\section*{How much access length can injected holes remove?}

A p-GaN injector at the drain of a hybrid-drain transistor supplies holes to the access region. Let $x$ run from the injector edge towards the gate, over a section of length $d$ and width $W$. The premises are:
\begin{itemize}
\item The injected sheet density is $p_0e^{-x/L_a}$, independent of the current.
\item Neutrality adds one mobile electron per hole to the uniform 2DEG density $n_0$.
\item All electrons have the uniform mobility $\mu_n$.
\item The electron current $I$ is the same at every $x$.
\end{itemize}
Define $R$ as the drop in electron quasi-Fermi potential divided by $I$. Hole current is not counted. Then
\begin{equation}
R=\frac{1}{q\mu_nW}\int_0^d\frac{dx}{n_0+p_0e^{-x/L_a}} .
\end{equation}

\subsection*{1. Count the groups}

\textbf{Predict:} how many dimensionless numbers control $R$, once it is divided by its value without injection, $R_0=d/(q\mu_nWn_0)$?

Dimensions alone would also admit $n_0d^2$. The integral excludes it: multiplying both densities by one factor divides $R$ by that factor. Two groups remain,
\begin{equation}
r=\frac{p_0}{n_0},\qquad \delta=\frac{d}{L_a}.
\end{equation}
With $s=x/L_a$, the integrand becomes
\begin{equation}
\frac{1}{1+re^{-s}}=1+\frac{d}{ds}\ln(1+re^{-s}),
\end{equation}
and integration from $0$ to $\delta$ gives
\begin{equation}
\frac{R}{R_0}=1-\frac{S}{\delta},\qquad
S=\ln\frac{1+r}{1+re^{-\delta}} .
\end{equation}
Injection therefore acts like removing a length $L_aS$ from the section. The parameters $\mu_n$ and $W$ enter through $R_0$ alone, so $R\propto1/(\mu_nW)$ in every regime.

\subsection*{2. Weak and strong injection}

\textbf{Predict:} does doubling a small $p_0$ double the saving?

To first order it does. At fixed $\delta$, for $r\to0$,
\begin{equation}
S=r(1-e^{-\delta})-\tfrac12r^2(1-e^{-2\delta})+\dots
\end{equation}
The negative second term is the onset of saturation. For $r\to\infty$, expand in $1/r$:
\begin{equation}
\delta-S=\frac{e^\delta-1}{r}-\frac{e^{2\delta}-1}{2r^2}+\dots
\end{equation}
The leading resistance is $L_a(e^\delta-1)/(q\mu_nWp_0)$, which no longer contains $n_0$. Changing $n_0$ at fixed $p_0$ runs through the same limits in reverse: large $n_0$ is weak injection, small $n_0$ is strong injection.

\subsection*{3. Short and long sections}

\textbf{Predict:} what does $R/R_0$ become when the holes hardly decay across the section?

The density is then nearly $n_0+p_0$ throughout. For $\delta\to0$ at fixed $r$,
\begin{equation}
\frac{R}{R_0}=\frac1{1+r}+\frac{r\delta}{2(1+r)^2}+\dots
\end{equation}
In the opposite limit, $re^{-\delta}\ll1$,
\begin{equation}
S=\ln(1+r)-re^{-\delta}+\dots
\end{equation}
so the removed length tends to $L_a\ln(1+p_0/n_0)$. The condition $\delta\gg1$ alone is insufficient: at $r=e^\delta$ the exact $S$ lies $\ln2$ below $\ln(1+r)$, however large $\delta$ is.

At fixed $d$ and $r$, the removed length thus grows as $L_a\ln(1+r)$ for small $L_a$ and tends to $rd/(1+r)$ for large $L_a$.

\subsection*{4. Locate the crossovers}

\textbf{Predict:} at which $d$ do the short and long forms of the saving meet?

Equating $r\delta/(1+r)$ with $\ln(1+r)$ gives
\begin{equation}
d_c=L_a\,\frac{1+r}{r}\ln(1+r).
\end{equation}
It tends to $L_a$ for small $r$ and grows as $L_a\ln r$ for large $r$.

Along the $p_0$ axis there are two crossovers. At $r=1$ the injected density equals $n_0$ at the injector; at $r=e^\delta$ it does so at the far end. Between them, for $1\ll r\ll e^\delta$,
\begin{equation}
S=\ln r+\frac1r-re^{-\delta}+\dots
\end{equation}
The sensitivity is
\begin{equation}
\frac{\partial S}{\partial\ln r}=\frac{1-e^{-\delta}}{1+e^{-\delta}+r^{-1}+re^{-\delta}} .
\end{equation}
Since $r^{-1}+re^{-\delta}$ is smallest at $r=e^{\delta/2}$, the maximum sensitivity is $\tanh(\delta/4)<1$. Multiplying $p_0$ by $e$ therefore removes less than one further $L_a$.

\subsection*{5. Put in numbers}

Consider a model transistor with $W=$ 1 mm and $d=$ 10 $\mu$m. Its assumed parameters are $n_0=$ 8 × 10¹² cm$^{-2}$, $\mu_n=$ 1800 cm$^2$/(V\,s) and $L_a=$ 2 $\mu$m. Then $\delta=$ 5 and $R_0=$ 4.33 $\Omega$. The three values of $p_0$ below are also assumed.

\textbf{Predict:} which approximation to $L_aS$ is closer in each row, the weak form $L_ar(1-e^{-\delta})$ or the long form $L_a\ln(1+r)$?

\begin{center}
\begin{tabular}{cccccc}
\hline
$p_0$ (cm$^{-2}$) & $r$ & $L_aS$ ($\mu$m) & weak ($\mu$m) & long ($\mu$m) & $R$ ($\Omega$)\\
\hline
4 × 10¹¹ & 0.0500 & 0.09691 & 0.09933 & 0.09758 & 4.29\\
4 × 10¹² & 0.500 & 0.8042 & 0.9933 & 0.8109 & 3.99\\
1.6 × 10¹³ & 2 & 2.170 & 3.973 & 2.197 & 3.39\\
\hline
\end{tabular}
\end{center}

The long form is closer in all three rows. For the middle row, $d_c=$ 2.43 $\mu$m, which is shorter than $d$. The injector-end crossover lies at $p_0=n_0$, between the middle and last rows. The far-end crossover lies at $p_0=n_0e^\delta=$ 1.19 × 10¹⁵ cm$^{-2}$, above all three. In this model, the last row therefore removes nearly $L_a\ln(1+r)$, and a longer section would leave that saving below the same ceiling.

The exact removed length $L_aS$ stays close to the long form $L_a\ln(1+r)$ until $p_0$ approaches the far-end crossover, then levels off towards $d$ while the long form keeps rising. Both are plotted against $p_0$ at fixed $n_0=$ 8 × 10¹² cm$^{-2}$, $L_a=$ 2 $\mu$m and $d=$ 10 $\mu$m, with vertical lines at the two crossovers.

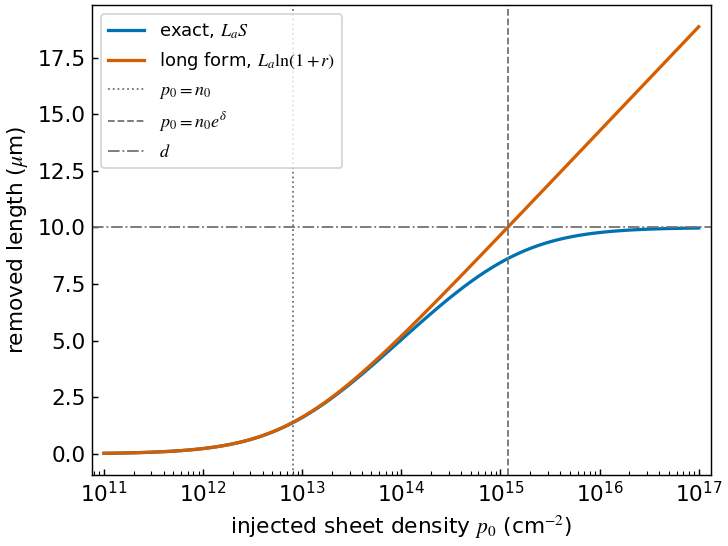

